NODE COUNTING FOR SHOOTING: COMMENTS IN THE MARGIN

Statement under comment. For a local potential, the number of zeros in the open interval (0,R) of the regular radial solution at energy E equals the number of levels strictly below E that satisfy u(R) = 0. Hence state nl has n − l − 1 nodes, and bisection on the node count brackets its energy.

[1] Beside "the radial equation": premises and notation

A particle of mass m moves in a real local potential V(r) that does not depend on E. With ε = (2/ħ²) m E and w(r) = (2/ħ²) m V(r), the radial function u obeys

u″ = (q − ε) u,  q(r) = l(l+1)/r² + w(r),  l = 0, 1, 2, …

A prime means d/dr. R is finite, w is continuous on (0,R], and |w(r)| ≤ C/r there for some constant C > 0. A Coulomb attraction satisfies this.

The regular solution u(r;ε) is the one with u/r^(l+1) → 1 as r → 0. A level is a value of ε for which u(R;ε) = 0. N(ε) denotes the number of zeros of u(r;ε) with 0 < r < R. A zero at R itself is not counted.

[2] Beside "the regular solution": what is needed near the origin

The standard Volterra integral equation for u gives three facts. First, u and u′ are analytic in ε for every r > 0. Second, u/r^(l+1) → 1 uniformly for ε in any bounded set of the complex plane. Third, u′ = O(r^l), uniformly in the same sense.

Two consequences follow.

(a) For energies in a bounded interval there is a δ > 0, common to all of them, with u > 0 on (0,δ]. No zero can therefore enter from the origin.

(b) Let p = ∂u/∂ε. Cauchy's formula for the derivative turns the uniform bounds on u and u′ into p = O(r^(l+1)) and p′ = O(r^l). Hence u′p − up′ = O(r^(2l+1)), which vanishes as r → 0.

[3] Beside "zeros cannot merge": every zero is simple

Suppose u = u′ = 0 at some r > 0. The equation is linear, local and of second order, so its initial-value problem has one solution, here u ≡ 0. That contradicts u/r^(l+1) → 1. So u′ ≠ 0 at each zero. Simple zeros are isolated, and by (a) they all lie in [δ,R], so they are finite in number.

[4] Beside "the nodes move inward": the missing identity

Differentiate the radial equation with respect to ε:

p″ = (q − ε) p − u.

Then

(u′p − up′)′ = u″p − up″ = (q − ε)up − (q − ε)up + u² = u².

Integrate from 0 to r. The lower end contributes nothing by (b), so

u′p − up′ = ∫₀ʳ u² ds.

Now follow a zero z(ε), defined by u(z(ε);ε) = 0. Because u′(z) ≠ 0, the implicit function theorem makes z differentiable, and u′(z) dz/dε + p(z) = 0. At r = z the identity reads u′(z)p(z) = ∫₀ᶻ u² ds. Therefore

dz/dε = −p(z)/u′(z) = −[∫₀ᶻ u² ds] / u′(z)² < 0.

Each zero moves strictly inward as the energy rises.

[5] Beside "a node enters at each eigenvalue": why by one, and why nowhere else

Case u(R;ε₀) ≠ 0. Each zero at ε₀ continues as one smooth curve. Outside small neighbourhoods of these zeros, |u| has a positive minimum on [δ,R], so a small change of ε creates no further zero there. Inside each neighbourhood u′ keeps its sign, so there is one zero in it. N is constant near ε₀.

Case u(R;ε₀) = 0. Continue w beyond R by the constant value w(R). The zero at R then lies on a smooth curve z(ε) with z(ε₀) = R and dz/dε < 0. Slightly below ε₀ this zero lies outside R; at ε₀ it lies at R; slightly above ε₀ it lies inside. The other zeros stay in (0,R). So N keeps its value up to and including ε₀ and rises by one immediately above it.

The two cases also show that levels are isolated, so a bounded energy interval contains finitely many of them.

[6] Beside "at low energy there are no nodes": the case of an attractive singularity

When w → −∞ at the origin, q − ε is not positive everywhere for l = 0, however low ε is. An integral argument replaces the sign argument.

Suppose u(z) = 0 with 0 < z ≤ R. Multiply the radial equation by u and integrate by parts. The boundary terms vanish, and

∫₀ᶻ (u′² + q u²) dr = ε ∫₀ᶻ u² dr.

Put f(r) = 1/r − C/2. Since f u² → 0 at the origin and f u² = 0 at z,

0 ≤ ∫₀ᶻ (u′ − f u)² dr = ∫₀ᶻ [u′² + (f′ + f²) u²] dr.

Here f′ + f² = −1/r² + 1/r² − C/r + C²/4 = C²/4 − C/r. Hence

∫₀ᶻ u′² dr ≥ ∫₀ᶻ (C/r − C²/4) u² dr.

The centrifugal term is not negative, so q ≥ −C/r. Adding the two bounds gives ε ≥ −C²/4. For ε < −C²/4 there is thus no zero in (0,R] and no level.

[7] Beside "hence the theorem": assembling the count

Start below −C²/4, where N = 0, and raise the energy. By [5], N changes at levels alone, by +1 each, and the change takes effect above the level. Therefore

N(ε) = number of levels strictly below ε.

Number the levels of fixed l upward as ε₀ < ε₁ < ε₂ < …. At ε = ε_k there are k levels strictly below, so the state has k zeros in (0,R). The principal quantum number is defined by n = k + l + 1, which gives n − l − 1 nodes. The zeros at the two ends, r = 0 and r = R, are excluded.

[8] Beside "bisect on the node count": the invariant

The theorem gives two equivalences:

N(ε) ≤ k if and only if ε ≤ ε_k;
N(ε) ≥ k + 1 if and only if ε > ε_k.

Keep a lower energy with N ≤ k and an upper energy with N ≥ k + 1. Then lower ≤ ε_k < upper. Test the midpoint: if N ≤ k it replaces the lower energy, otherwise the upper one. The bracket halves and still contains ε_k. The starting counts need not be k and k + 1. Once they are, ε_k is the one level in the bracket, and u(R;ε) can be passed to a root finder.

[9] Beside "count the sign changes": a sufficient mesh

Let ε − q ≤ K² on [δ,R], with K > 0, and let z₁ < z₂ be consecutive zeros. Multiplying the radial equation by u and integrating gives ∫u′² dr ≤ K² ∫u² dr between them. Wirtinger's inequality for a function that vanishes at both ends gives ∫u′² dr ≥ [π/(z₂ − z₁)]² ∫u² dr. So z₂ − z₁ ≥ π/K. If the mesh spacing is below π/K, no cell holds two zeros. With correct signs of u at the mesh points, and none of these values zero, the number of sign changes is then N.

[10] Beside "the same holds for vibrations": a left end at −∞

For a diatomic molecule without rotation, m becomes the reduced mass μ and l = 0. Measure energy from the minimum of the Morse potential

V(r) = D [1 − exp(−a(r − r₀))]²,

and, as a convention of this model, let r run over the whole real line. Define

λ = √(2μD)/(ħa),  y = 2λ exp(−a(r − r₀)),  s² = λ² − ε/a².

Since d/dr = −a y d/dy, the equation becomes

y² d²u/dy² + y du/dy = (s² − λy + y²/4) u.

The solution that decays to the left is u = y^(−1/2) W_{λ,s}(y), with W the Whittaker function. It is analytic in s², and as y → ∞ it behaves as exp(−y/2) y^(λ−1/2), uniformly for bounded complex s². This replaces [2]: u is positive far to the left, and u′p − up′ → 0 there. Comments [3] to [5] follow with the lower limit 0 replaced by −∞. For [6], V ≥ 0 makes the integral of u′² + wu² positive, so a zero requires ε > 0. The count in [7] therefore holds on (−∞,R).

At s = λ − v − 1/2 > 0, with v = 0, 1, 2, …, the solution is, up to a constant factor,

u_v = exp(−y/2) y^s L_v^(2s)(y),  E_v = D [1 − (λ − v − 1/2)²/λ²].

The Laguerre polynomial L_v^(2s) has v simple positive zeros. These E_v are the Morse levels on the whole line. In a box ending at R they serve as trial energies whose shooting solutions are known in closed form.

[11] Beside "example": N₂ in a Morse model

Each atom has mass 14.003 amu, and μ is half of that. The assumed model parameters are D = 10 eV, a = 2.7 Å⁻¹ and r₀ = 1.1 Å, with an assumed outer wall at R = 1.13 Å. They give λ = 67.8. The results belong to this model.

Sought: the second level in the box, k = 1. Bisect on the index v of the trial energies, rounding midpoints down.

Start, v = 0: E₀ = 0.147 eV. There are no zeros, so N = 0, and this is a lower energy.

Start, v = 5: E₅ = 1.56 eV. The zeros lie at 1.031, 1.077, 1.121, 1.166 and 1.218 Å. Three are inside R, so N = 3, and this is an upper energy.

First midpoint, v = 2: E₂ = 0.724 eV. The zeros lie at 1.077 and 1.142 Å. One is inside, so N = 1, and E₂ becomes the lower energy.

Second midpoint, v = 3: E₃ = 1.01 eV. The zeros lie at 1.058, 1.113 and 1.171 Å. Two are inside, so N = 2, and E₃ becomes the upper energy.

Which zeros of the two bracketing trial solutions lie inside the box? The plot shows u₂ and u₃ for N₂ with D = 10 eV, a = 2.7 Å⁻¹, r₀ = 1.1 Å and the wall at R = 1.13 Å, each normalised on the whole line and taken positive at the far left. To the left of the wall u₂ crosses zero once and u₃ twice; the second zero lies outside R for u₂ and inside for u₃.

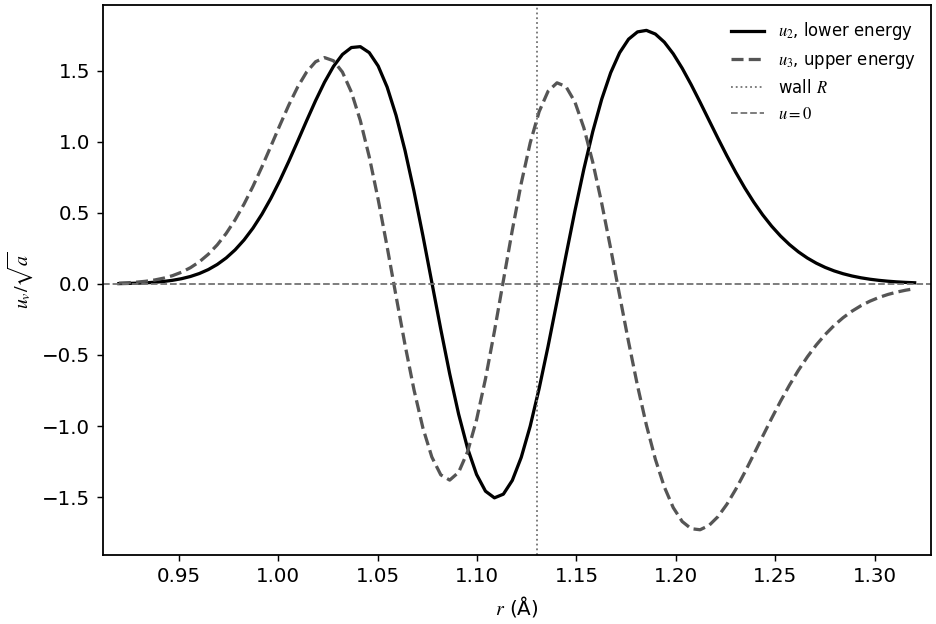

The second box level therefore lies between 0.724 and 1.01 eV.

A diagonalisation checks this. Take the three-point difference matrix for −(ħ²/2μ) d²/dr² + V on 99 interior points, with u = 0 at R and at an assumed inner wall at 0.85 Å. Its second eigenvalue is 0.824 eV, inside the bracket. Its third eigenvalue lies below E₅ and its fourth above, in agreement with N = 3.

The strict inequality can be checked too. Move R to the second zero of u₃, at 1.113 Å. One zero then remains inside, so E₃ = 1.01 eV must itself be the second level of the new box. The difference matrix for that box gives 1.01 eV.